\section*{Start-up limit of a Pierce oscillator with feedthrough}

I work with a resonator connected between the gate and the drain of a transistor whose source is grounded. The gate--source capacitance is $C_1$, the drain--source capacitance is $C_2$, and the feedthrough capacitance between gate and drain is $C_3$. All three are positive and lossless. The transistor is linear and has transconductance $g>0$, no output conductance and no gate current. The bias network carries no signal current. Signals vary as $e^{st}$, with $s=i\omega$ for a steady oscillation. I abbreviate
\begin{equation}
\Sigma=C_1+C_2,\qquad P=C_1C_2,\qquad S=P+C_3\Sigma .
\label{abbr}
\end{equation}
By ``start'' I mean that an arbitrarily small disturbance grows as an oscillation. The aim is to find the largest motional resistance with which this can happen when $g$ is free.

\subsection*{Problem 1: What impedance does the motional arm see?}

Remove the series $R$--$L$--$C$ arm of the resonator and leave $C_3$ in place. Find the impedance $Z_c$ between gate and drain, and separate its real and imaginary parts.

\paragraph{Solution.}
I inject a current $j$ into the gate node and draw the same current from the drain node. With gate voltage $v_1$ and drain voltage $v_2$, both measured from the source, the transistor carries $g v_1$ from drain to source. Current conservation at the two nodes gives
\begin{align}
sC_1v_1+sC_3(v_1-v_2)&=j,\label{gate}\\
sC_2v_2+g v_1-sC_3(v_1-v_2)&=-j.\label{drain}
\end{align}
The sum of the two equations contains neither $j$ nor $C_3$:
\begin{equation}
(sC_1+g)v_1+sC_2v_2=0 .
\end{equation}
Hence $v_2=-(sC_1+g)v_1/(sC_2)$, and the voltage across the port is
\begin{equation}
v_1-v_2=\frac{s\Sigma+g}{sC_2}\,v_1 .
\end{equation}
I solve this for $v_1$ and insert it in \eqref{gate}. The admittance of the port is then
\begin{equation}
\frac{j}{v_1-v_2}=sC_3+\frac{s^2P}{s\Sigma+g}
=\frac{s(sS+gC_3)}{s\Sigma+g}.
\end{equation}
Its reciprocal is
\begin{equation}
Z_c(s)=\frac{g+s\Sigma}{s(gC_3+sS)} .
\label{zc}
\end{equation}
For $s=i\omega$ I multiply numerator and denominator by $gC_3-i\omega S$. The numerator becomes
\begin{equation}
(g+i\omega\Sigma)(gC_3-i\omega S)
=g^2C_3+\omega^2\Sigma S-i\omega gP ,
\end{equation}
because $\Sigma C_3-S=-P$. Division by the remaining factor $i\omega$ gives
\begin{align}
\operatorname{Re}Z_c&=-\frac{gP}{g^2C_3^2+\omega^2S^2},\label{re}\\
\operatorname{Im}Z_c&=-\frac{g^2C_3+\omega^2\Sigma S}{\omega\,(g^2C_3^2+\omega^2S^2)}.\label{im}
\end{align}
The real part is negative for every $g>0$, so the circuit delivers power to the arm. The imaginary part is negative too, so the circuit looks capacitive.

\subsection*{Problem 2: How large can the negative resistance become?}

Hold $\omega$ and the capacitances fixed. Maximise $N=-\operatorname{Re}Z_c$ over all $g>0$.

\paragraph{Solution.}
The square $(gC_3-\omega S)^2$ cannot be negative, which means
\begin{equation}
g^2C_3^2+\omega^2S^2\ge 2gC_3\,\omega S .
\end{equation}
I put this into the denominator of \eqref{re}. The factor $g$ cancels, and
\begin{equation}
N\le\frac{P}{2\omega C_3S}\equiv R_{\max}(\omega)
=\frac{1}{2\omega C_3\left[1+\dfrac{C_3(C_1+C_2)}{C_1C_2}\right]} .
\label{rmax}
\end{equation}
Equality holds where the square vanishes, at
\begin{equation}
g_0=\frac{\omega S}{C_3}=\omega\left(C_1+C_2+\frac{C_1C_2}{C_3}\right).
\label{g0}
\end{equation}
With the scaled transconductance $x=g/g_0$, the negative resistance takes the form
\begin{equation}
N=\frac{2R_{\max}}{x+1/x}.
\label{nx}
\end{equation}
This expression is unchanged when $x$ is replaced by $1/x$. A transconductance ten times too large therefore gives the same negative resistance as one ten times too small. If $C_3$ tends to zero at fixed $g$, \eqref{re} tends to $-g/(\omega^2P)$, which has no bound as $g$ grows. The upper limit on $N$ is thus due to the feedthrough.

\subsection*{Problem 3: Where does the limit appear in the impedance plane?}

Show that $Z_c$ traces a half circle as $g$ runs from zero to infinity at fixed $\omega$, and identify its radius.

\paragraph{Solution.}
I separate the impedance of $C_3$ from \eqref{zc}:
\begin{equation}
Z_c=\frac{1}{i\omega C_3}-\frac{P}{C_3(gC_3+i\omega S)}
=-\frac{i}{\omega C_3}-\frac{2R_{\max}}{x+i}.
\end{equation}
The second form uses $gC_3=x\omega S$ and \eqref{rmax}. Now let
\begin{equation}
u=\frac{x-i}{x+i},\qquad |u|=1,\qquad \frac{2}{x+i}=-i(1-u).
\end{equation}
Then
\begin{equation}
Z_c=-i\left(\frac{1}{\omega C_3}-R_{\max}\right)-iR_{\max}u .
\label{circle}
\end{equation}
The first term is a fixed point on the negative imaginary axis. The second has constant modulus $R_{\max}$, so the locus lies on a circle of that radius. At $x=0$ we have $u=-1$, and for $x\to\infty$ we have $u\to1$. Both end points lie on the imaginary axis, and between them the real part is negative. The curve is the left half of the circle. Its leftmost point belongs to $x=1$, where $u=-i$ and $\operatorname{Re}Z_c=-R_{\max}$.

The end points give the radius a second reading. With $g=0$ the port shows $C_3$ in parallel with the series pair $C_1,C_2$, a capacitance $S/\Sigma$. With $g\to\infty$ it shows $C_3$ alone. Half the difference of the two reactance magnitudes is
\begin{equation}
\frac12\left(\frac{1}{\omega C_3}-\frac{\Sigma}{\omega S}\right)
=\frac{P}{2\omega C_3S}=R_{\max}.
\end{equation}

\subsection*{Problem 4: When does a small disturbance grow?}

Put back the motional arm, with resistance $R$, inductance $L$ and capacitance $C_m$ in series, all positive. Find the condition for growth without assuming that the oscillation frequency is known.

\paragraph{Solution.}
The arm has impedance $R+sL+1/(sC_m)$. A free motion of the complete circuit requires the sum of this impedance and $Z_c(s)$ to vanish. I multiply by the denominators and obtain the cubic
\begin{equation}
a_3s^3+a_2s^2+a_1s+a_0=0,
\label{cubic}
\end{equation}
with
\begin{align}
a_3&=LC_mS, & a_2&=LC_mC_3g+RC_mS,\\
a_1&=S+RC_mC_3g+C_m\Sigma, & a_0&=(C_3+C_m)g .
\end{align}
The nodal determinant has one more root, $s=0$. It describes a constant drain voltage with $v_1=0$, which does not grow.

All four coefficients are positive. The Routh--Hurwitz theorem for a cubic then says that every root has a negative real part if $a_2a_1>a_3a_0$, and that two roots have a positive real part if $a_2a_1<a_3a_0$. In the second case the two roots are a complex pair, since a polynomial with positive coefficients has no positive real root. At equality the cubic factors into $(s^2+a_1/a_3)(a_3s+a_2)$, and the amplitude neither grows nor decays. Start-up therefore means $a_2a_1<a_3a_0$.

I define the series resonance, its quality factor and a capacitance factor by
\begin{equation}
\omega_m=\frac{1}{\sqrt{LC_m}},\qquad
Q=\frac{\omega_mL}{R},\qquad
\kappa=\sqrt{1+\frac{C_m\Sigma}{S}} .
\end{equation}
From here on, $R_{\max}$ and $g_0$ are taken at $\omega=\omega_m$, and $x=g/g_0$. In the difference $a_2a_1-a_3a_0$ the two terms $LC_mC_3Sg$ cancel. The terms in $LC_m^2g$ combine through $C_3\Sigma-S=-P$. What remains is
\begin{equation}
\frac{a_2a_1-a_3a_0}{LC_m^2}
=R\left(C_3^2g^2+\omega_m^2S^2\kappa^2\right)+\frac{R^2SC_3g}{L}-gP .
\end{equation}
I insert $g=x\omega_mS/C_3$ and divide by the positive quantity $\omega_m^2S^2x$. The condition for start-up becomes
\begin{equation}
R\left(x+\frac{\kappa^2}{x}+\frac1Q\right)<2R_{\max}.
\label{start}
\end{equation}

At equality the oscillation frequency follows from the factored cubic:
\begin{equation}
\omega_{\rm on}^2=\frac{a_1}{a_3}
=\omega_m^2\left(\kappa^2+\frac{x}{Q}\right).
\label{won}
\end{equation}
It lies above $\omega_m$, as it must: the circuit is capacitive, so the arm has to be inductive. If I evaluate \eqref{re} at $\omega_{\rm on}$, the equation $R=-\operatorname{Re}Z_c$ reproduces the equality in \eqref{start}. The impedance balance and the root criterion agree, and the terms with $\kappa$ and $Q$ come from the upward shift of the frequency.

\subsection*{Problem 5: Which resonators cannot start at any transconductance?}

Use \eqref{start} to find the condition on $R$ for start-up to be possible at some $g$. Then find the interval of suitable $g$.

\paragraph{Solution.}
For positive $x$ the sum $x+\kappa^2/x$ is at least $2\kappa$, with equality at $x=\kappa$. A suitable transconductance exists if and only if
\begin{equation}
R\left(\kappa+\frac{1}{2Q}\right)<R_{\max}.
\label{sharp}
\end{equation}
Because $\kappa>1$ and $Q>0$, the bracket exceeds one. Hence
\begin{equation}
R\ge R_{\max}(\omega_m)
=\frac{1}{2\omega_mC_3\left[1+\dfrac{C_3(C_1+C_2)}{C_1C_2}\right]}
\quad\Longrightarrow\quad\text{no start at any }g .
\label{limit}
\end{equation}
This is the start-up limit. If $L$ grows while $\omega_m$ and $R$ stay fixed, then $C_m\to0$, $\kappa\to1$ and $1/Q\to0$. The threshold in \eqref{sharp} then approaches $R_{\max}$, so no smaller bound built from $\omega_m$ and the three circuit capacitances could replace it.

For given $L$ and $\omega_m$, I write $1/Q=R/(\omega_mL)$ in \eqref{sharp} and solve for the threshold resistance:
\begin{equation}
R_*=\omega_mL\left(\sqrt{\kappa^2+\frac{2R_{\max}}{\omega_mL}}-\kappa\right).
\label{rstar}
\end{equation}

When \eqref{sharp} is met, multiplication of \eqref{start} by $x/R$ gives $x^2-2hx+\kappa^2<0$, and therefore
\begin{equation}
x_-<x<x_+,\qquad x_\pm=h\pm\sqrt{h^2-\kappa^2},\qquad
h=\frac{R_{\max}}{R}-\frac{1}{2Q}.
\label{window}
\end{equation}
The product of the two edges is $\kappa^2$. As $R$ rises towards $R_*$, the edges approach each other and meet at $x=\kappa$.

\subsection*{Problem 6: What can the capacitors do for a lossy resonator?}

Decide how a fixed total $C_1+C_2$ should be divided, how far larger load capacitors can raise the limit, and how much feedthrough a given $R$ permits.

\paragraph{Solution.}
The load capacitors enter $R_{\max}$ through their series value $C_s=P/\Sigma$:
\begin{equation}
R_{\max}=\frac{1}{2\omega_mC_3(1+C_3/C_s)},\qquad
C_s=\frac{\Sigma^2-(C_1-C_2)^2}{4\Sigma}.
\end{equation}
At fixed $\Sigma$, $C_s$ is largest for $C_1=C_2$, and $R_{\max}$ increases with $C_s$. The equal division gives the highest limit. Larger load capacitors raise it further, but it stays below
\begin{equation}
R_\infty=\frac{1}{2\omega_mC_3}.
\label{rinf}
\end{equation}
A resonator with $R\ge R_\infty$ cannot be made to start by enlarging $C_1$ and $C_2$. It needs less feedthrough. The requirement $R<R_{\max}$ is a quadratic inequality for $C_3$, and its positive root gives
\begin{equation}
C_3<C_{3,\max}=\frac{C_s}{2}\left(\sqrt{1+\frac{2}{\omega_mRC_s}}-1\right).
\label{c3max}
\end{equation}
This condition is necessary. Condition \eqref{sharp} decides whether it suffices for a particular resonator.

\subsection*{Problem 7: Does the silicon tuning fork start?}

A model silicon tuning fork has its series resonance at 32768 Hz. The load capacitors are $C_1=$ 5 pF and $C_2=$ 5 pF. I assume a motional capacitance of 0.5 fF and a feedthrough of 1 pF. I compare two states of damping that share the same $L$ and $C_m$: state A with an assumed $R=$ 0.5 M$\Omega$, and state B with an assumed $R=$ 2.5 M$\Omega$. Find out which state can start and at what transconductance. If one cannot, find a remedy.

\paragraph{Solution.}
\emph{The limit.} Equation \eqref{rmax} gives $R_{\max}=$ 1.73 M$\Omega$, reached at $g_0=$ 7.21 $\mu$A/V. State A lies below this limit and state B above it. By \eqref{limit}, state B cannot start at any transconductance.

The corrections in \eqref{sharp} do not change this verdict. The capacitance factor exceeds one by 71.4 ppm, and for state A the term $1/(2Q)$ is 25.7 ppm. The threshold $R_*$ from \eqref{rstar} lies 161 ppm below $R_{\max}$. State A satisfies \eqref{sharp}.

\emph{State A.} The window \eqref{window} extends from 1.06 to 48.9 $\mu$A/V. At its lower edge the onset frequency \eqref{won} is 75.2 ppm above the series resonance, and at its upper edge 246 ppm above it.

The upper edge matters for the bias. Suppose I set the transistor to 60 $\mu$A/V to be on the safe side. This value lies beyond the window. The negative resistance at the series resonance has dropped to 0.411 M$\Omega$, less than the motional resistance, and state A does not start. Here the cure is a smaller transconductance.

\emph{State B.} I first ask whether larger load capacitors would help. With the present feedthrough, \eqref{rinf} gives $R_\infty=$ 2.43 M$\Omega$. This is still below the motional resistance of state B, so no choice of $C_1$ and $C_2$ makes it start.

The feedthrough has to come down. For the present load capacitors, \eqref{c3max} requires $C_3$ below 0.748 pF. I assume a shielded layout with $C_3=$ 0.4 pF. The limit rises to 5.23 M$\Omega$, and state B now satisfies \eqref{sharp}. Its window runs from 3.80 to 58.7 $\mu$A/V.

With the original feedthrough, the negative resistance exceeds the motional resistance of state A only between two transconductances and never reaches that of state B; with the shielded layout, its peak rises above both. The curves show $N$ at the series resonance against $g$ for $C_3=$ 1 pF and 0.4 pF, with $C_1=$ 5 pF and $C_2=$ 5 pF held fixed. The horizontal lines mark the motional resistances of the two states.

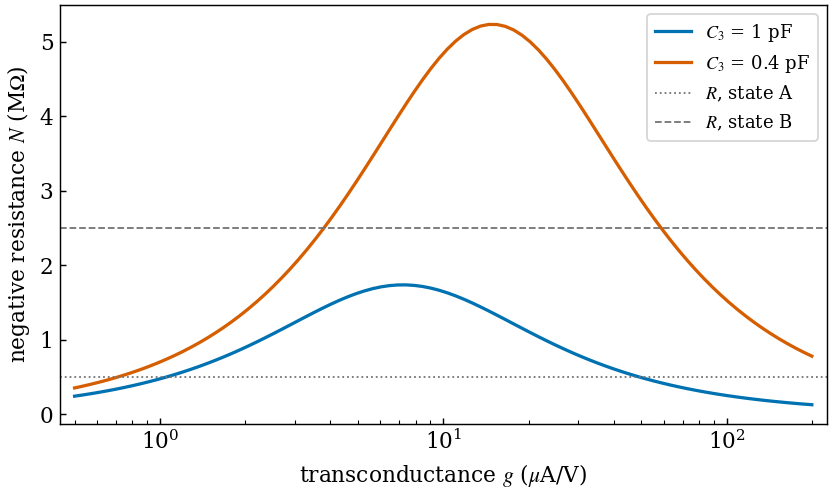

\emph{Result.} At the original feedthrough, the model fork starts in state A if the transconductance lies inside its window, and it cannot start in state B. With the shielded layout, state B starts as well, for a transconductance inside the new window. These numbers belong to the assumed motional parameters and feedthrough capacitances. The limit \eqref{limit} itself holds for any linear Pierce circuit with the lossless elements stated at the beginning.